\section*{Question}

I am modelling the turn-on of a 20 kV 4H-SiC thyristor at 500 K. A narrow strip is switched on first, and the plasma then spreads sideways. Suppose that the off state is linearly unstable, that both bases have the same lateral diffusivity $D$, that regeneration has transit times $t_1$ and $t_2$, that loss is negligible, and that growth per carrier is greatest at low density. Why does the strip advance at
\begin{equation*}
v=\frac{2\sqrt D}{(t_1t_2)^{1/4}},
\end{equation*}
and what does the condition on growth per carrier ensure?

\section*{Answer}

The low-density edge of the plasma grows and diffuses at a rate that fixes $v$. The condition on growth per carrier ensures that the dense plasma behind cannot push the edge faster. The proof reduces the two bases to one reaction-diffusion equation and bounds its front from both sides.

\subsection*{Premises}

Let $x$ be the lateral coordinate, with everything uniform along the strip. Let $N_1(x,t)$ and $N_2(x,t)$ be the excess majority carriers per area in the p base and the n base.

\begin{enumerate}
\item Each base is neutral, its emitter supplying the matching minority carriers. These cross to the other base at the rate $N_i/t_i$ per area and arrive there as majority carriers. This flow follows $N_i$ without delay, down to zero density.
\item Carriers spread laterally with the same constant $D$ in both bases.
\item At higher density both regeneration terms are reduced by a common factor $g(s)$, where $s$ is the weighted total density defined below. The function $g$ is continuously differentiable, with $g(0)=1$, $g'<0$ and $g(S)=0$. Thus growth per carrier is greatest at low density, and $s=S$ is the on state.
\item Loss is set to zero at first and restored later.
\item The initial densities are non-negative, continuous, not identically zero, and vanish for $|x|>\ell$. Initially $s\le S$.
\end{enumerate}

The balances are
\begin{equation}
\partial_t N_1=D\,\partial_x^2N_1+g(s)\frac{N_2}{t_2},\qquad
\partial_t N_2=D\,\partial_x^2N_2+g(s)\frac{N_1}{t_1}.
\label{eq:bases}
\end{equation}

\subsection*{Reduction to one equation}

Define
\begin{equation}
a=\left(\frac{t_2}{t_1}\right)^{1/4}N_1,\quad
b=\left(\frac{t_1}{t_2}\right)^{1/4}N_2,\quad
s=a+b,\quad d=a-b,\quad r=\frac1{\sqrt{t_1t_2}}.
\end{equation}
Substituting $N_2=(t_2/t_1)^{1/4}b$ into the first balance gives the coupling
$(t_2/t_1)^{1/2}b/t_2=rb$. The second balance likewise gives $ra$. Hence
\begin{equation}
\partial_t a=D\,\partial_x^2a+r\,g(s)\,b,\qquad
\partial_t b=D\,\partial_x^2b+r\,g(s)\,a .
\end{equation}
Adding and subtracting,
\begin{align}
\partial_t s&=D\,\partial_x^2s+r\,g(s)\,s, \label{eq:s}\\
\partial_t d&=D\,\partial_x^2d-r\,g(s)\,d. \label{eq:d}
\end{align}
The equation for $s$ is closed. By the comparison principle $0\le s\le S$, since $0$ and $S$ are both solutions. As $g\ge0$, the couplings between $a$ and $b$ are non-negative, so $a$ and $b$ stay non-negative and neither exceeds $s$.

Near the off state $g=1$, and a disturbance $e^{ikx+\sigma t}$ has
\begin{equation}
\sigma=-Dk^2\pm r .
\end{equation}
At $k=0$ the upper branch grows at the rate $r>0$, so the off state is linearly unstable.

\subsection*{The front is no faster than $v$}

Because $g(s)\le1$, the reaction in \eqref{eq:s} never exceeds $rs$. Any non-negative solution of the linear equation $\partial_t w=D\,\partial_x^2w+rw$ that starts above $s$ therefore stays above it. Try $w=Se^{-\lambda(x-\ell-ct)}$ with $\lambda>0$. It solves the linear equation if
\begin{equation}
c(\lambda)=D\lambda+\frac r\lambda .
\label{eq:c}
\end{equation}
At $t=0$ it lies above $s$, since $w\ge S$ for $x\le\ell$ and $s=0$ for $x>\ell$. The derivative $D-r/\lambda^2$ vanishes at $\lambda_*=\sqrt{r/D}$, where $c$ has its minimum
\begin{equation}
v=c(\lambda_*)=2\sqrt{Dr}=\frac{2\sqrt D}{(t_1t_2)^{1/4}} .
\label{eq:v}
\end{equation}
With $\lambda=\lambda_*$, an observer at $x=ct$ with $c>v$ finds $s\le Se^{\lambda_*\ell}e^{-\lambda_*(c-v)t}\to0$. Reflecting $x$ gives the same bound on the left.

This is where the condition on growth per carrier enters: it gives $g\le1$, so the linear equation bounds the full one.

\subsection*{The front is no slower than $v$}

Take any $c'$ with $0<c'<v$. Then $c'^2/4D<r$, and since $g(0)=1$ there are $q>0$ and $\eta\in(0,S)$ with
\begin{equation}
\frac{c'^2}{4D}+Dq^2\le r\,g(\eta).
\label{eq:choice}
\end{equation}
Fix a time $t_0>0$ and write $\theta=t-t_0$. At $t_0$ the density $s$ is positive everywhere, because $g\ge0$ keeps it above the solution of the pure diffusion equation with the same initial data. For every speed $u$ with $|u|\le c'$, consider the moving bump
\begin{equation}
w=\varepsilon\,e^{-uz/2D}\cos qz,\qquad z=x-u\theta,\qquad |z|\le\frac{\pi}{2q}.
\end{equation}
Choose $\varepsilon>0$ so small that $\varepsilon e^{c'\pi/(4Dq)}$ exceeds neither $\eta$ nor the minimum of $s(x,t_0)$ on $|x|\le\pi/2q$. Then $w\le\eta$, and $w\le s$ at $t_0$. Differentiation gives
\begin{equation}
\partial_t w-D\,\partial_x^2w-r\,g(w)\,w
=\left[\frac{u^2}{4D}+Dq^2-r\,g(w)\right]w\le0,
\end{equation}
by \eqref{eq:choice} and $g(w)\ge g(\eta)$. At the ends of the bump $w=0\le s$. Comparison gives $s\ge w$ at all later times. At the centre, $z=0$, this reads $s(u\theta,t)\ge\varepsilon$. Letting $u$ run from $-c'$ to $c'$,
\begin{equation}
s(x,t)\ge\varepsilon\qquad\text{for }|x|\le c'\theta .
\end{equation}

It remains to show that this region fills up to the on state. Let $e=S-s$, and let $\kappa$ be the minimum of $s\,g(s)/(S-s)$ on $[\varepsilon,S]$, with the limiting value $-S\,g'(S)>0$ at $s=S$. Then $\kappa>0$, and within $|x|\le c'\theta$
\begin{equation}
\partial_t e=D\,\partial_x^2e-r\,g(s)\,s\le D\,\partial_x^2e-r\kappa e .
\end{equation}
Choose $m>0$ with $Dm^2+c'm\le r\kappa$ and set
\begin{equation}
E=S\left[e^{-r\kappa\theta}+e^{-m(c'\theta-x)}+e^{-m(c'\theta+x)}\right].
\end{equation}
Inserting the first term into $\partial_tE-D\,\partial_x^2E+r\kappa E$ gives zero. Each of the others is multiplied by $r\kappa-c'm-Dm^2\ge0$. On the boundary $|x|=c'\theta$ we have $E\ge S\ge e$, so $e\le E$ inside. For any positive $c''<c'$, $E$ tends to zero throughout $|x|\le c''\theta$, and there $s\to S$.

Since $c'$ may be taken as close to $v$ as desired, an observer slower than $v$ ends in the on state and a faster one ends in the off state. The spreading speed is therefore \eqref{eq:v}.

\subsection*{Both bases move together}

In \eqref{eq:d} the reaction term damps $d$, so $|d|$ is bounded by the diffusion solution that starts from $|d(x,0)|$:
\begin{equation}
|d(x,t)|\le\frac{1}{\sqrt{4\pi Dt}}\int_{-\infty}^{\infty}|d(x',0)|\,dx'\to0 .
\end{equation}
Behind the front $a$ and $b$ both tend to $S/2$, and ahead of it both tend to zero. Hence $N_1$ and $N_2$ advance at the same speed $v$. The front is pulled: its speed contains $D$ and the low-density growth rate $r$, while the shape of $g$ drops out.

\subsection*{What negligible loss means}

Give both bases the same carrier lifetime $\tau$, adding $-N_i/\tau$ to each balance in \eqref{eq:bases}. The reaction in \eqref{eq:s} becomes $[r\,g(s)-1/\tau]s$. The off state is now linearly unstable if $\tau>\sqrt{t_1t_2}$. In that case write the bracket as $\rho\,h(s)$ with $\rho=r-1/\tau$. The function $h$ has $h(0)=1$, $h'<0$ and a zero $S_\tau$ between $0$ and $S$. With initial $s\le S_\tau$, the proof holds with $r,g,S$ replaced by $\rho,h,S_\tau$, and the extra loss damps $d$ further. Thus
\begin{equation}
v_\tau=2\sqrt{D\left(\frac1{\sqrt{t_1t_2}}-\frac1\tau\right)}
=v\,\sqrt{1-\frac{\sqrt{t_1t_2}}{\tau}} .
\label{eq:loss}
\end{equation}
Loss is negligible when $\sqrt{t_1t_2}\ll\tau$.

\subsection*{Numerical illustration}

Take a model of the 20 kV 4H-SiC thyristor at 500 K. The blocking voltage enters \eqref{eq:v} through $D$, $t_1$ and $t_2$ alone. I assume a lateral mobility $\mu=$ 100 cm$^2$/(V s) in both bases, transit times $t_1=$ 50 ns and $t_2=$ 200 ns, and a lifetime $\tau=$ 5000 ns.

For non-degenerate carriers the Einstein relation, with $q_e$ the elementary charge, gives
\begin{equation}
D=\frac{\mu k_BT}{q_e},
\end{equation}
which is 4.31 cm$^2$/s. The regeneration time $\sqrt{t_1t_2}$ is 100 ns, shorter than $\tau$, so the off state of the model is unstable. Equation \eqref{eq:v} then gives

\begin{center}
$v=$ 131 m/s.
\end{center}

With the assumed lifetime, \eqref{eq:loss} gives 130 m/s, lower by 1.0 percent. At the loss-free speed, each edge of the strip advances by an assumed distance of 0.1 mm in 762 ns. These values belong to the model, since they rest on the assumed mobility, times and distance.

The upper bound on the front speed came from minimizing $c(\lambda)$ in \eqref{eq:c}, which is plotted here with its diffusion and growth terms for $D=$ 4.31 cm$^2$/s, $t_1=$ 50 ns and $t_2=$ 200 ns, without loss. The two terms are equal at $\lambda_*=$ 152 mm$^{-1}$, where their sum has its minimum $v=$ 131 m/s. Both flatter and steeper exponentials move faster, so they give weaker bounds.

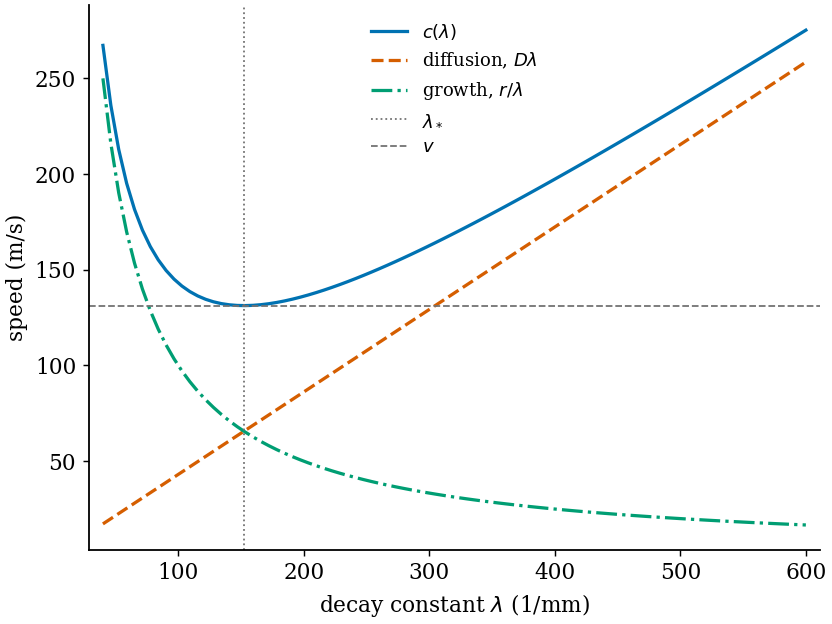

